# Current-independent energy–delay product of a domain-wall gate

## Statement

A domain-wall gate passes a bit by driving a magnetic wall from the input end of a track, $x=0$, to its output end, $x=L$. The delay $\tau$ is the time from the start of the current to the arrival of the wall at $x=L$. The energy $E$ is the electrical energy dissipated in the track during $\tau$. Energy in contacts, drivers and readout is not counted.

**Premises**

1. The track is uniform, with length $L$, conducting cross-section $A$ and resistivity $\rho$. The current density $J$ is uniform over the track and counts as positive when it drives the wall towards $x=L$.
2. The track obeys Ohm's law. The resistivity does not change during the transit, and the wall adds neither resistance nor voltage.
3. The wall speed follows the current density at once and linearly, $v=\eta J$, with a constant $\eta>0$ for $0\le J\le J_{\mathrm m}$. This range is the linear mobility regime.

**Result 1 (constant current).** For every constant $J$ with $0<J\le J_{\mathrm m}$,

$$E\,\tau=\Pi_0,\qquad \Pi_0=\frac{\rho A L^3}{\eta^2}.$$

**Result 2 (role of linearity).** Let premise 3 be replaced by an arbitrary law $v(J)>0$ on an interval of positive constant current densities. Then

$$E\,\tau=\rho A L^3\left[\frac{J}{v(J)}\right]^2,$$

and this product is independent of $J$ on the interval if and only if $v$ is proportional to $J$ there.

**Result 3 (pulse shape).** Under premises 1 to 3, every piecewise continuous pulse $J(t)$ with values between $0$ and $J_{\mathrm m}$ that brings the wall to $x=L$ at time $\tau$ satisfies $E\tau\ge\Pi_0$. Equality holds if and only if $J(t)$ is constant, apart from isolated instants.

**Result 4 (layered track).** Let a heavy-metal layer (index W) and a ferromagnetic layer (index F) conduct in parallel. Let $J$ now denote the current density in the heavy metal, let $\eta$ be defined by $v=\eta J$ with this $J$, and let $f$ be the fraction of the total current that flows in the heavy metal. Then

$$\Pi_0=\frac{\rho_{\mathrm W}A_{\mathrm W}L^3}{f\,\eta^2},\qquad f=\frac{A_{\mathrm W}/\rho_{\mathrm W}}{A_{\mathrm W}/\rho_{\mathrm W}+A_{\mathrm F}/\rho_{\mathrm F}}.$$

Results 1 to 3 hold for the layered track when $\rho A$ is replaced by $\rho_{\mathrm W}A_{\mathrm W}/f$.

## Proofs

### Result 1

At constant $J$ the speed is constant, so the delay is

$$\tau=\int_0^L\frac{dx}{v}=\frac{L}{\eta J}.$$

The current is $I=JA$ and the resistance is $R=\rho L/A$. The dissipated power is therefore

$$P=I^2R=(JA)^2\,\frac{\rho L}{A}=\rho A L J^2 .$$

It is constant during the transit, which gives

$$E=P\tau=\rho A L J^2\,\frac{L}{\eta J}=\frac{\rho A L^2}{\eta}\,J .$$

The energy is proportional to $J$ and the delay to $1/J$. Their product is

$$E\tau=\frac{\rho A L^2 J}{\eta}\cdot\frac{L}{\eta J}=\frac{\rho A L^3}{\eta^2}. \qquad\blacksquare$$

The cancellation can be expressed through the charge $Q$ that passes during one transit:

$$Q=I\tau=JA\,\frac{L}{\eta J}=\frac{AL}{\eta},\qquad E\tau=I^2R\,\tau^2=RQ^2 .$$

Neither $R$ nor $Q$ depends on $J$. The cube of the length arises from one factor $L$ in $R$ and two in $Q^2$. At fixed track parameters, $E=\Pi_0/\tau$, so halving the delay doubles the energy.

### Result 2

The power $P=\rho A L J^2$ follows from premises 1 and 2 and does not involve the speed law. With $\tau=L/v(J)$,

$$E\tau=P\tau^2=\rho A L J^2\,\frac{L^2}{v(J)^2}.$$

This is the stated expression. Its prefactor $\rho A L^3$ is a positive constant, and $J/v(J)$ is positive. The product is therefore constant exactly when $J/v(J)$ is constant, which means that $v$ is proportional to $J$. $\blacksquare$

A threshold law shows the effect of an offset. For $v=\eta(J-J_{\mathrm c})$ with $J>J_{\mathrm c}>0$, the expression becomes

$$E\tau=\frac{\rho A L^3}{\eta^2}\,\frac{1}{(1-J_{\mathrm c}/J)^2}.$$

The denominator lies between 0 and 1 and grows with $J$. The product thus exceeds $\rho A L^3/\eta^2$, falls as $J$ rises, and tends to that value for $J\to\infty$ within this speed law.

The plot below shows the product in units of $\rho A L^3/\eta^2$ against $J/J_{\mathrm c}$ for the threshold law and for the linear law, with the same fixed $\rho$, $A$, $L$ and $\eta$. The linear law gives a horizontal line, while the threshold curve falls towards it from above and is still 4 times as high at $J=2J_{\mathrm c}$.

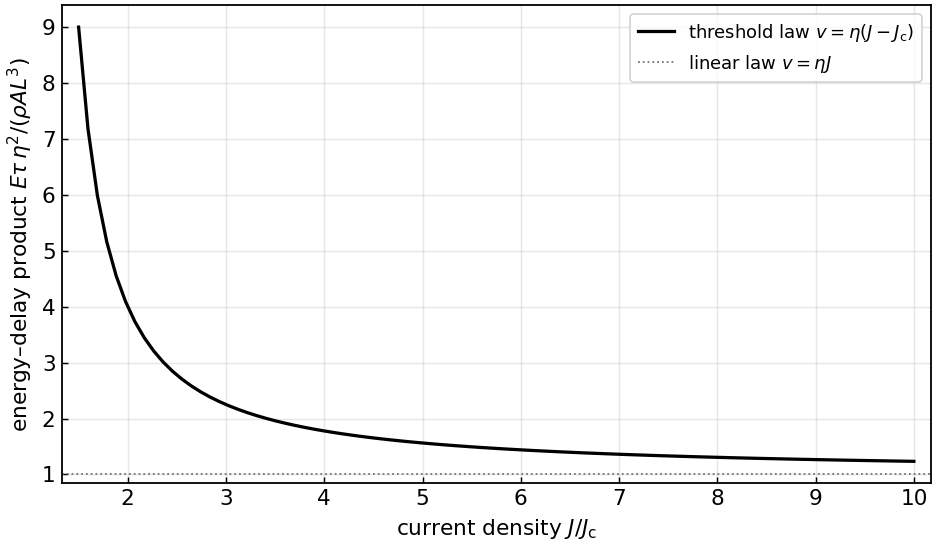

### Result 3

The wall covers the length $L$ in the time $\tau$, so premise 3 gives

$$L=\int_0^\tau \eta J(t)\,dt .$$

The time average of the current density is therefore fixed by the delay:

$$\bar J=\frac1\tau\int_0^\tau J(t)\,dt=\frac{L}{\eta\tau}.$$

Write $J=\bar J+(J-\bar J)$ and square. The cross term integrates to zero because $J-\bar J$ has zero average, which leaves

$$\int_0^\tau J^2\,dt=\bar J^2\tau+\int_0^\tau (J-\bar J)^2\,dt .$$

Multiplication by $\rho A L\tau$ turns the left side into $E\tau$. The first term on the right becomes $\rho A L\,(\bar J\tau)^2=\rho A L\,(L/\eta)^2=\Pi_0$. Hence

$$E\tau=\Pi_0+\rho A L\,\tau\int_0^\tau (J-\bar J)^2\,dt .$$

The last integral is not negative. For a piecewise continuous pulse it vanishes if and only if $J=\bar J$ at every point of continuity. $\blacksquare$

For a linear ramp from zero, $J(t)=2\bar J\,t/\tau$, the energy is

$$E=\rho A L\,\frac{4\bar J^2}{\tau^2}\int_0^\tau t^2\,dt=\frac43\,\rho A L\,\bar J^2\tau ,$$

so that $E\tau=\frac43\Pi_0$. The ramp costs one third more energy than the constant current with the same delay.

### Result 4

Both layers are uniform along the track and lie between the same two end faces, each of which is an equipotential. A voltage $V$ thus produces the field $V/L$ in each layer. Ohm's law gives the current densities

$$J=\frac{V}{\rho_{\mathrm W}L},\qquad J_{\mathrm F}=\frac{V}{\rho_{\mathrm F}L}.$$

The layer currents are $A_{\mathrm W}J$ and $A_{\mathrm F}J_{\mathrm F}$. Their ratio to the sum yields the stated $f$, and the total current is $I=A_{\mathrm W}J/f$. The power in both layers together is

$$P=VI=\rho_{\mathrm W}LJ\cdot\frac{A_{\mathrm W}J}{f}=\frac{\rho_{\mathrm W}A_{\mathrm W}}{f}\,L J^2 .$$

This is the power of the uniform track with $\rho A$ replaced by $\rho_{\mathrm W}A_{\mathrm W}/f$. The speed law has kept its form, so the earlier proofs carry over with this replacement. $\blacksquare$

The same product follows from quantities averaged over the whole conducting cross-section $A=A_{\mathrm W}+A_{\mathrm F}$. The effective resistivity is then

$$\rho_{\mathrm e}=\frac{A}{A_{\mathrm W}/\rho_{\mathrm W}+A_{\mathrm F}/\rho_{\mathrm F}},$$

and the mean current density is $J_{\mathrm e}=V/(\rho_{\mathrm e}L)=J\rho_{\mathrm W}/\rho_{\mathrm e}$. The mobility coefficient must refer to this density, $\eta_{\mathrm e}=v/J_{\mathrm e}=\eta\rho_{\mathrm e}/\rho_{\mathrm W}$. Substitution gives

$$\frac{\rho_{\mathrm e}AL^3}{\eta_{\mathrm e}^2}=\frac{\rho_{\mathrm W}^2AL^3}{\rho_{\mathrm e}\eta^2}=\frac{\rho_{\mathrm W}A_{\mathrm W}L^3}{f\eta^2}.$$

## Numerical illustration: a W/CoFeB/MgO model track

The track is 150 nm long. The following parameters are assumed, and the results are those of the model:

- track width: 50 nm
- W layer: thickness 4 nm, resistivity 2000 Ω nm
- CoFeB layer: thickness 1 nm, resistivity 1600 Ω nm
- MgO layer: no current
- mobility coefficient, referred to the current density in W: 10⁻¹⁰ m³/(A s), constant from zero up to the larger current density in the table

Result 4 gives a current fraction $f$ = 0.762 in W, so most of the current flows there. The charge per transit, $Q=A_{\mathrm W}L/(f\eta)$, is 3.94 × 10⁻¹³ C. The energy–delay product is

$\Pi_0$ = 1.77 × 10⁻²² J s.

Two constant current densities in W give:

| Quantity | Lower current | Higher current |
|---|---|---|
| $J$ in W (A/m²) | 2 × 10¹¹ | 4 × 10¹¹ |
| Wall speed (m/s) | 20 | 40 |
| Delay (ns) | 7.50 | 3.75 |
| Voltage along the track (V) | 0.0600 | 0.120 |
| Total current (A) | 5.25 × 10⁻⁵ | 1.05 × 10⁻⁴ |
| Energy (J) | 2.36 × 10⁻¹⁴ | 4.73 × 10⁻¹⁴ |
| Energy × delay (J s) | 1.77 × 10⁻²² | 1.77 × 10⁻²² |

Doubling the current density halves the delay and doubles the energy, while the product keeps its value.

A linear ramp from zero to the higher current density, lasting 7.50 ns, also carries the wall over the full length. It dissipates 3.15 × 10⁻¹⁴ J, and its energy–delay product is 2.36 × 10⁻²² J s, which is $\frac43\Pi_0$.